# Hydration correction to the activity coefficient of a concentrated acid

Consider $n$ moles of an electrolyte dissolved in $n_w$ moles of water at fixed temperature $T$ and pressure. The electrolyte dissociates completely into $\nu=\nu_++\nu_-$ ions per formula unit. Each formula unit binds $H$ water molecules, and $H$ does not depend on composition.

The following conventions hold throughout.

- The molality $m$ counts moles of electrolyte per kilogram of all water, bound and free. With $m^\circ=1$ mol/kg, set $u=m/m^\circ$.
- $M_w$ is the molar mass of water in kg/mol, and $w=M_wm^\circ$ is a pure number. Hence $n/n_w=M_wm=wu$.
- $\gamma$ is the mean activity coefficient on the molal scale and $f$ the one on the mole-fraction scale. Both tend to 1 at infinite dilution.
- The water activity $a_w$ refers to pure water at the same temperature and pressure, so $\mu_w=\mu_w^\circ+RT\ln a_w$.
- An asterisk marks quantities of the hydrated description, in which the solute is the electrolyte with its bound water and the solvent is the free water alone. Free water remains at every composition considered, so $Hwu<1$.

The goal is the relation

$$\ln\gamma=\ln f_{DH}-\frac{H}{\nu}\ln a_w-\ln\!\left[1+(\nu-H)M_wm\right],$$

where $f_{DH}$ is the Debye–Hückel coefficient of the hydrated ions, together with a value of $a_w$ that is consistent with it.

## Problem 1. From mole fractions to molalities

Count the ions without their bound water. Find the relation between $\gamma$ and $f$.

**Solution.** Let $\nu_\pm=(\nu_+^{\nu_+}\nu_-^{\nu_-})^{1/\nu}$. The mean ionic mole fraction is

$$x_\pm=\frac{\nu_\pm n}{n_w+\nu n}=\frac{\nu_\pm wu}{1+\nu wu}.$$

The chemical potential of the electrolyte has one value, written on two scales:

$$\mu_s=\mu_x^\circ+\nu RT\ln(x_\pm f)=\mu_m^\circ+\nu RT\ln(\nu_\pm u\gamma).$$

At infinite dilution $f$ and $\gamma$ tend to 1 and $x_\pm/(\nu_\pm u)$ tends to $w$. This fixes the standard potentials, $\mu_m^\circ=\mu_x^\circ+\nu RT\ln w$. Substitution gives $wu\gamma=wuf/(1+\nu wu)$, or

$$\ln\gamma=\ln f-\ln(1+\nu wu).$$

## Problem 2. Moving the bound water to the solute

Express $\gamma$ through the coefficient $f^*$ of the hydrated electrolyte.

**Solution.** The Gibbs energy does not depend on how the water is assigned:

$$n_w\mu_w+n\mu_s=(n_w-Hn)\mu_w+n\mu_s^*.$$

The potential $\mu_w$ is the same in both descriptions, because water added at fixed $n$ raises the total and the free amount equally. Therefore

$$\mu_s^*=\mu_s+H\mu_w.$$

The hydrated solution contains $n_w-Hn$ moles of free water and $\nu n$ moles of ions, so

$$x_\pm^*=\frac{\nu_\pm n}{n_w+(\nu-H)n}=\frac{\nu_\pm wu}{1+(\nu-H)wu}.$$

Write $\mu_s^*=\mu^{*\circ}+\nu RT\ln(x_\pm^*f^*)$ and insert the mole-fraction form of $\mu_s$:

$$\mu^{*\circ}+\nu RT\ln(x_\pm^*f^*)=\mu_x^\circ+\nu RT\ln(x_\pm f)+H\mu_w^\circ+HRT\ln a_w.$$

At infinite dilution $f$, $f^*$, $a_w$ and $x_\pm^*/x_\pm$ all tend to 1, so $\mu^{*\circ}=\mu_x^\circ+H\mu_w^\circ$. The standard terms cancel, and division by $\nu RT$ leaves

$$\ln f=\ln f^*-\frac{H}{\nu}\ln a_w+\ln\frac{1+\nu wu}{1+(\nu-H)wu}.$$

Problem 1 removes the numerator of the last logarithm:

$$\ln\gamma=\ln f^*-\frac{H}{\nu}\ln a_w-\ln[1+(\nu-H)wu].$$

So far the result is thermodynamics plus a count of water molecules. A model enters when $f^*$ is specified.

## Problem 3. The Debye–Hückel term

Take a 1:1 electrolyte, so that $\nu=2$. Each hydrated ion carries its charge at the centre of a sphere that other ion centres cannot enter, of radius $a$. The medium has the uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, and the potential obeys the linearised Poisson–Boltzmann equation. Hydrated ions and free water mix ideally on the mole-fraction scale apart from the electrical work. Find $f^*=f_{DH}$.

**Solution.** Let $\rho$ be the mass of all water per volume of solution, taken as constant. Each ion species then has the number density $N_A\rho m$, and the screening constant follows from

$$\kappa^2=\frac{2e^2N_A\rho m}{\varepsilon k_BT}.$$

Around an ion of charge $q$, the decaying solution of $\nabla^2\phi=\kappa^2\phi$ for $r>a$ is $\phi=Ce^{-\kappa r}/r$. Gauss's law at $r=a$ requires $-4\pi\varepsilon a^2\phi'(a)=q$, which fixes $C$:

$$\phi(r)=\frac{q}{4\pi\varepsilon}\,\frac{e^{\kappa(a-r)}}{(1+\kappa a)\,r}.$$

The ion's own potential at $r=a$ is $q/(4\pi\varepsilon a)$. The remainder comes from the surrounding ions:

$$\phi_{cl}=\frac{q}{4\pi\varepsilon a}\left(\frac{1}{1+\kappa a}-1\right)=-\frac{q}{4\pi\varepsilon}\,\frac{\kappa}{1+\kappa a}.$$

These ions form a spherical distribution outside $r=a$, so their potential has this same value at the central charge. Raise the charge of one ion from 0 to $\pm e$ at fixed $\kappa$. The work against $\phi_{cl}$ is

$$k_BT\ln f_{DH}=\int_0^{\pm e}\phi_{cl}(q)\,dq=-\frac{e^2}{8\pi\varepsilon}\,\frac{\kappa}{1+\kappa a}.$$

Cation and anion give the same value, which is therefore also the mean. Let $\lambda_B=e^2/(4\pi\varepsilon k_BT)$ and let $\kappa_0$ be the value of $\kappa$ at $m=m^\circ$, so that $\kappa=\kappa_0\sqrt u$. Then

$$\ln f_{DH}=-\frac{A\sqrt u}{1+b\sqrt u},\qquad A=\tfrac12\lambda_B\kappa_0,\qquad b=\kappa_0a.$$

With Problem 2 this completes the relation for $\ln\gamma$ stated at the start.

## Problem 4. The water activity that belongs to the model

The activity $a_w$ cannot be chosen independently once $f_{DH}$ is given. Find it from the Gibbs–Duhem equation.

**Solution.** Write $a_w=x_w^*f_w^*$, where the mole fraction of free water is

$$x_w^*=\frac{1-Hwu}{1+(\nu-H)wu}.$$

At fixed temperature and pressure the hydrated description obeys

$$(n_w-Hn)\,d\ln(x_w^*f_w^*)+\nu n\,d\ln(x_\pm^*f_{DH})=0.$$

The mole fractions of free water and ions add up to 1, and the ratio of the ions to each other is fixed. The terms in $d\ln x_w^*$ and $d\ln x_\pm^*$ therefore cancel. Division by $n_w$ gives

$$d\ln f_w^*=-\frac{\nu wu}{1-Hwu}\,d\ln f_{DH}.$$

Let $s=\sqrt u$. Problem 3 gives $d\ln f_{DH}=-A\,ds/(1+bs)^2$. Since $f_w^*=1$ in pure water,

$$\ln f_w^*=\nu wA\,J(s),\qquad J(s)=\int_0^s\frac{t^2\,dt}{(1-k^2t^2)(1+bt)^2},\qquad k=\sqrt{Hw}.$$

For $k>0$ and $b\ne k$ the integrand splits into partial fractions:

$$\frac{1}{2(b+k)^2(1-kt)}+\frac{1}{2(b-k)^2(1+kt)}-\frac{2b^2}{(b^2-k^2)^2(1+bt)}+\frac{1}{(b^2-k^2)(1+bt)^2}.$$

Term-by-term integration yields

$$J(s)=-\frac{\ln(1-ks)}{2k(b+k)^2}+\frac{\ln(1+ks)}{2k(b-k)^2}-\frac{2b\ln(1+bs)}{(b^2-k^2)^2}+\frac{s}{(b^2-k^2)(1+bs)}.$$

The water activity is thus

$$\ln a_w=\ln\frac{1-Hwu}{1+(\nu-H)wu}+\nu wA\,J(\sqrt u).$$

The integrand of $J$ is positive, so the electrical term raises $a_w$ above the mole fraction of free water.

## Problem 5. How hydration lifts the coefficient

(a) Show that the model cannot give $\gamma>1$ when $H=0$. (b) Expand $\ln\gamma$ to first order in $u$. (c) Derive a check that uses the unhydrated description alone.

**Solution.** (a) With $H=0$ the relation reduces to

$$\ln\gamma=-\frac{A\sqrt u}{1+b\sqrt u}-\ln(1+\nu wu).$$

Both terms are negative for $u>0$, so $\gamma<1$. Within this model a coefficient above 1 requires bound water.

(b) The three contributions are

$$\ln f_{DH}=-A\sqrt u+Ab\,u+\dots,$$

$$-\frac H\nu\ln a_w=Hw\,u+\dots,$$

$$-\ln[1+(\nu-H)wu]=(H-\nu)w\,u+\dots$$

In the second line $J$ starts at order $u^{3/2}$ and does not contribute. The sum is

$$\ln\gamma=-A\sqrt u+\left[Ab+(2H-\nu)w\right]u+O(u^{3/2}).$$

The square-root term makes $\gamma$ fall at first. Each bound water molecule then adds $2wu$ to $\ln\gamma$. One half comes from the lowered water activity, the other from the smaller amount of free solvent in which the ions are counted.

(c) In the unhydrated description the Gibbs–Duhem equation reads $d\ln a_w=-\nu wu\,d\ln(\gamma u)$. Integration from pure water, with one integration by parts, gives

$$\ln a_w=-\nu w\left[u(1+\ln\gamma)-\int_0^u\ln\gamma(u')\,du'\right].$$

The expressions for $\gamma$ and $a_w$ must satisfy this equation together. A wrong factor in front of $\ln a_w$ in the hydration relation would violate it.

## Problem 6. An HBr etchant at 2 mol/kg

An etching bath consists of water and HBr at 2 mol/kg and 298 K. Treat HBr as a completely dissociated 1:1 electrolyte. The model uses these assumed parameters: a hydration number $H=$ 8, a distance of closest approach $a=$ 0.5 nm, a relative permittivity $\varepsilon_r=$ 78, and a water mass per volume of solution $\rho=$ 1000 kg/m³. A water molecule has the mass 18.015 amu. Find $a_w$, $\gamma$ and the effect of $\gamma$ on the fugacity of HBr above the bath.

**Solution.** *Electrical term.* The constants of Problem 3 are

- $\lambda_B=$ 0.719 nm,
- $1/\kappa_0=$ 0.303 nm,
- $A=$ 1.186 and $b=$ 1.649.

At $u=$ 2 they give $\ln f_{DH}=$ -0.5032. The electrical term alone corresponds to $f_{DH}=$ 0.605.

*Water activity.* With $w=$ 0.01802, the bound fraction of the water is $Hwu=$ 0.288, which satisfies $Hwu<1$. The mole fraction of free water contributes $\ln x_w^*=$ -0.0964. The integral is $J=$ 0.1638, so $\ln f_w^*=$ 0.0070. Their sum is $\ln a_w=$ -0.0894, or

$$a_w=0.9144.$$

*Activity coefficient.* The three terms of the hydration relation are as follows.

| Term | Value |
|---|---:|
| $\ln f_{DH}$ | -0.5032 |
| $-(H/\nu)\ln a_w$ | 0.3578 |
| $-\ln[1+(\nu-H)M_wm]$ | 0.2436 |
| $\ln\gamma$ | 0.0982 |

Hence

$$\gamma=1.103.$$

The two hydration terms are positive and together outweigh the electrical term, so $\gamma$ exceeds 1.

*Consistency.* The integral in Problem 5(c) is $\int_0^u\ln\gamma\,du'=$ -0.2861. The right-hand side of that equation then equals -0.0894, in agreement with the value of $\ln a_w$ found above.

*Crossing.* At 1 mol/kg the model gives $\gamma=$ 0.834, which is below 1. Since $\gamma$ is continuous, it passes through 1 between this molality and that of the bath. A root of $\ln\gamma=0$ lies at 1.70 mol/kg.

*Dependence on the hydration number.* Keep the molality and all other parameters fixed and vary the assumed $H$.

| $H$ | $\gamma$ |
|---:|---:|
| 0 | 0.564 |
| 6 | 0.901 |
| 8 | 1.103 |
| 10 | 1.396 |

The coefficient increases down the table and lies above 1 in the last two rows. The side of 1 on which $\gamma$ falls thus depends on the assumed $H$. These values belong to the model with its stated parameters.

The molality $m$ is varied from 0 to that of the bath in the plot of $\gamma$ for the same four hydration numbers, with $T=$ 298 K, $a=$ 0.5 nm, $\varepsilon_r=$ 78 and $\rho=$ 1000 kg/m³ held fixed. Without bound water $\gamma$ falls throughout, whereas each hydrated curve passes through a minimum and rises again. For $H=$ 8 and $H=$ 10 the rise carries $\gamma$ above 1 within this range, and the larger $H$ crosses at the lower molality.

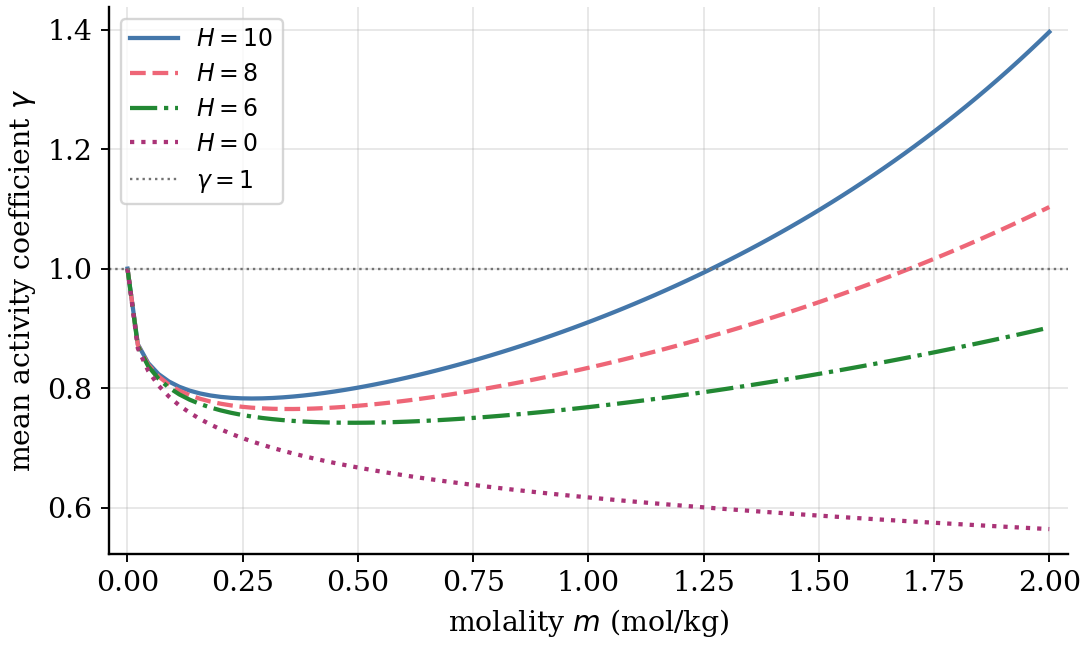

*Fugacity.* For the equilibrium $\mathrm{HBr(g)}\rightleftharpoons\mathrm{H^+}+\mathrm{Br^-}$ at fixed temperature, the fugacity of HBr is proportional to the product of the ion activities,

$$a_{\mathrm{H^+}}a_{\mathrm{Br^-}}=(\gamma u)^2=4.87.$$

Replacing activities by molalities would give $u^2=$ 4. The activity coefficient therefore multiplies the fugacity of HBr above the model bath by $\gamma^2=$ 1.217.